## Question

A doped polysilicon resistor is modelled as one energy barrier in series with perfectly conducting film. Its current is assumed to follow

$$I(V)=I_s\left(e^{V/V_T}-1\right),\qquad V_T=\frac{kT}{q},$$

where $q>0$ is the elementary charge and $V$ is the voltage across the barrier. The temperature is held at 400 K, and the resistance at zero bias is $R=$ 10000 Ω. The band of interest starts at 1 MHz and has the width $B=$ 10 kHz.

(a) Find the open-circuit voltage noise and the available noise power at zero bias.

(b) Find the same two quantities at a forward bias of 0.1 V, applied by a noiseless direct-current source that is an open circuit for signals in the band.

**Conventions and premises.** Spectral densities are one-sided: the mean square in a band is the integral of $S$ over positive frequencies. Capacitance is left out of the device model, so the device is resistive in the band. Charges cross the barrier independently, one $q$ at a time, in a time much shorter than $1/f$. The forward crossings carry $I_+=I_se^{V/V_T}$ and the backward crossings carry $I_-=I_s$.

## An attempt at part (b): WRONG

The following argument is faulty and its answer is wrong.

**W1.** The small-signal resistance at the bias point is

$$r=\frac{dV}{dI}=\frac{V_T}{I_s}e^{-V/V_T}=R\,e^{-V/V_T}.$$

With $V_T=$ 0.0345 V this gives $r=$ 550 Ω.

**W2.** Connect the device to a lossless line of characteristic impedance $r$, with a resistor $r$ at temperature $T$ at the far end. The device absorbs every wave that arrives. It is at temperature $T$, so it must send back as much power as it absorbs, namely $kTB$.

**W3.** A source of density $S_V$ behind $r$ delivers $S_VB/(4r)$ to a matched load. Hence $S_V=4kTr$.

**Wrong answer:** $S_V=$ 1.21 × 10⁻¹⁷ V²/Hz, with an available power of $kTB=$ 5.52 × 10⁻¹⁷ W at every bias.

## The symptom

Translate the wrong answer into a short-circuit current noise by dividing by $r^2$:

$$S_I^{\text{wrong}}=\frac{4kT}{r}=4qI_s\,e^{V/V_T}.$$

Under strong reverse bias this tends to zero. The current, however, tends to $-I_s$, and it consists of independent crossings at the mean rate $I_s/q$. A random stream of charges cannot be free of noise.

The noise of the crossings follows from counting. In a time $\tau$ the numbers of forward and backward crossings are independent Poisson variables with means $I_+\tau/q$ and $I_-\tau/q$. The variance of a Poisson variable equals its mean, and the variances of independent variables add even when the variables are subtracted. The net transferred charge therefore has the variance

$$\operatorname{var}Q=q\,(I_++I_-)\,\tau .$$

White current noise of one-sided density $S_I$ has the autocorrelation $\tfrac12S_I\,\delta(t)$, which gives $\operatorname{var}Q=\tfrac12S_I\tau$. Equating the two,

$$S_I=2q\,(I_++I_-)=2qI_s\left(e^{V/V_T}+1\right).$$

Under strong reverse bias this tends to $2qI_s$, not to zero. At a reverse bias of 0.1 V the wrong formula gives 1.21 × 10⁻²⁵ A²/Hz, while the crossings give 1.17 × 10⁻²⁴ A²/Hz.

## The faulty line

The fault is in **W2**: "It is at temperature $T$, so it must send back as much power as it absorbs."

Equality of emitted and absorbed power follows from the second law for two bodies at one temperature when no work is done on them. A biased device receives the power

$$IV=I_sV\left(e^{V/V_T}-1\right),$$

which is positive for either sign of $V\neq0$. With work being supplied, the second law no longer requires the exchange of noise power to balance. A common lattice temperature does not restore the missing premise.

Line W1 is correct: $r$ is the resistance that the device presents to a small signal. Line W3 is a correct circuit relation, but it is fed with a power that has not been established.

## Mended derivation

### Part (a): the resistor in equilibrium

**1. The emitted power does not depend on the mechanism.** Join two unbiased resistors, both of resistance $R$ and both at temperature $T$, by a lossless line of characteristic impedance $R$. Each end is matched, so each resistor absorbs all that the other sends. Insert a lossless reciprocal filter that passes the band $B$ and reflects all other frequencies. If one resistor emitted more power in the band than the other, heat would pass between bodies at equal temperature with no work done. The second law forbids this. Both resistors thus emit the same power $P$ in the band, whether conduction is by drift through a film or by crossings of a barrier.

**2. The energy on the line.** Remove the filter. For a line of length $\ell$ and wave speed $v$, each wave spends the time $\ell/v$ on the line. The two streams together store in the band the energy

$$U_B=\frac{2P\ell}{v}.$$

**3. The same energy from the modes.** Take the line long enough for the band to contain many modes and for the equilibrium energy per unit length to be independent of how the ends are closed. The energy can then be counted with both ends shorted. An integer number $n$ of half wavelengths fits the length, so

$$f_n=\frac{nv}{2\ell},\qquad \text{number of modes in }B=\frac{2\ell B}{v}.$$

Each mode is a harmonic oscillator. Its mean thermal energy, counted from the ground state, is

$$\bar\varepsilon=\frac{hf}{e^{hf/kT}-1}\;\longrightarrow\;kT\qquad(hf\ll kT).$$

At the upper edge of the band $hf/kT$ is 1.21 × 10⁻⁷, so the limit applies here.

**4. Equate the two energies.**

$$\frac{2P\ell}{v}=\frac{2\ell B}{v}\,kT\quad\Rightarrow\quad P=kTB.$$

The length and the wave speed cancel, and $R$ does not enter.

**5. Convert to a voltage.** Represent the resistor by a noise voltage of density $S_V$ in series with a noiseless $R$. A load $R_L$ receives $S_VB\,R_L/(R+R_L)^2$. This is greatest at $R_L=R$, where it equals $S_VB/(4R)$. The matched line is such a load, hence

$$\boxed{S_V=4kTR,\qquad P_{\text{av}}=kTB}$$

for a resistor in equilibrium with $hf\ll kT$.

**Check of the factor 4.** Put a capacitor $C$ across the resistor, with $hf\ll kT$ over the frequencies that contribute. The mean square voltage is

$$\int_0^\infty\frac{4kTR}{1+(2\pi fRC)^2}\,df=\frac{kT}{C},$$

which agrees with equipartition, $\tfrac12C\langle V^2\rangle=\tfrac12kT$.

**Check of the mechanism.** At $V=0$ the crossings give $S_I=4qI_s$. Since $R=V_T/I_s=kT/(qI_s)$, this equals $4kT/R$, and $S_V=R^2S_I=4kTR$. The barrier satisfies the theorem in equilibrium.

**Answer to (a):** $S_V=$ 2.21 × 10⁻¹⁶ V²/Hz, which is 1.49 × 10⁻⁶ V rms in the band. The available power is 5.52 × 10⁻¹⁷ W.

### Part (b): the biased device

The theorem does not supply the noise at $V\neq0$, so the current noise is taken from the crossings. The source is an open circuit in the band, and the current fluctuation therefore develops its voltage across $r$:

$$S_V=r^2S_I=r^2\,2qI_s\left(e^{V/V_T}+1\right).$$

From W1, $I_se^{V/V_T}=V_T/r$, so $qI_se^{V/V_T}=kT/r$. Inserting this gives

$$\boxed{S_V=2kTr\left(1+e^{-V/V_T}\right)}$$

and the available power is

$$P_{\text{av}}=\frac{S_VB}{4r}=kTB\,\frac{1+e^{-V/V_T}}{2}.$$

At $V=0$ both results return to those of part (a). Under forward bias the device emits less noise power than it absorbs from a matched load at $T$. It acts on that load like an equilibrium resistor $r$ at the noise temperature

$$T_n=\frac{T}{2}\left(1+e^{-V/V_T}\right),$$

which is 211 K at the given bias, although the device itself is at 400 K.

**Answer to (b):** $S_V=$ 6.40 × 10⁻¹⁸ V²/Hz, with an available power of 2.91 × 10⁻¹⁷ W.

## Size of the error

The ratio of the wrong density to the mended one is

$$\frac{4kTr}{2kTr\left(1+e^{-V/V_T}\right)}=\frac{2}{1+e^{-V/V_T}}=1+\tanh\frac{V}{2V_T}.$$

The relative error of the slip is thus $\tanh(V/2V_T)$. It vanishes at zero bias, where the device is in equilibrium. It is positive under forward bias and tends to a factor of 2 in the density. It is negative under reverse bias, where the wrong density becomes a vanishing fraction of the mended one.

The wrong and the mended noise curves cross at zero bias. They show the short-circuit current density $S_I$ against the bias $V$, with the temperature held at 400 K and the zero-bias resistance at 10000 Ω; the factor $r^2$ is common to both voltage densities, so the ratio is the same as above. Under reverse bias the mended curve levels off at $2qI_s$ while the wrong one keeps falling, and under forward bias the wrong curve lies above the mended one by a factor that approaches 2.

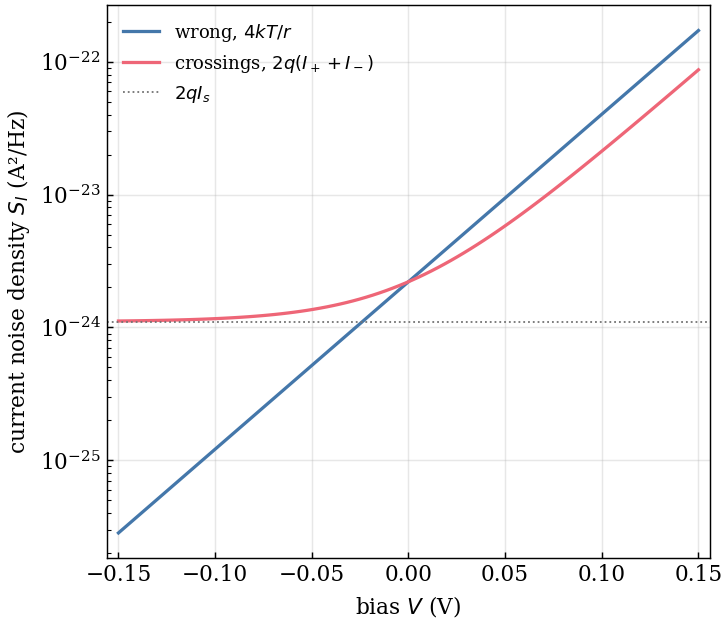

For the model resistor of 10000 Ω at 400 K, biased at 0.1 V:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| $S_V$ (V²/Hz) | 1.21 × 10⁻¹⁷ | 6.40 × 10⁻¹⁸ |
| rms voltage in $B$ (V) | 3.48 × 10⁻⁷ | 2.53 × 10⁻⁷ |
| Available power (W) | 5.52 × 10⁻¹⁷ | 2.91 × 10⁻¹⁷ |

The slip overstates the spectral density and the available power by 89.6 %, or 2.78 dB. It overstates the rms voltage by 37.7 %. These values belong to the assumed barrier law; the result $4kTR$ of part (a) does not depend on it.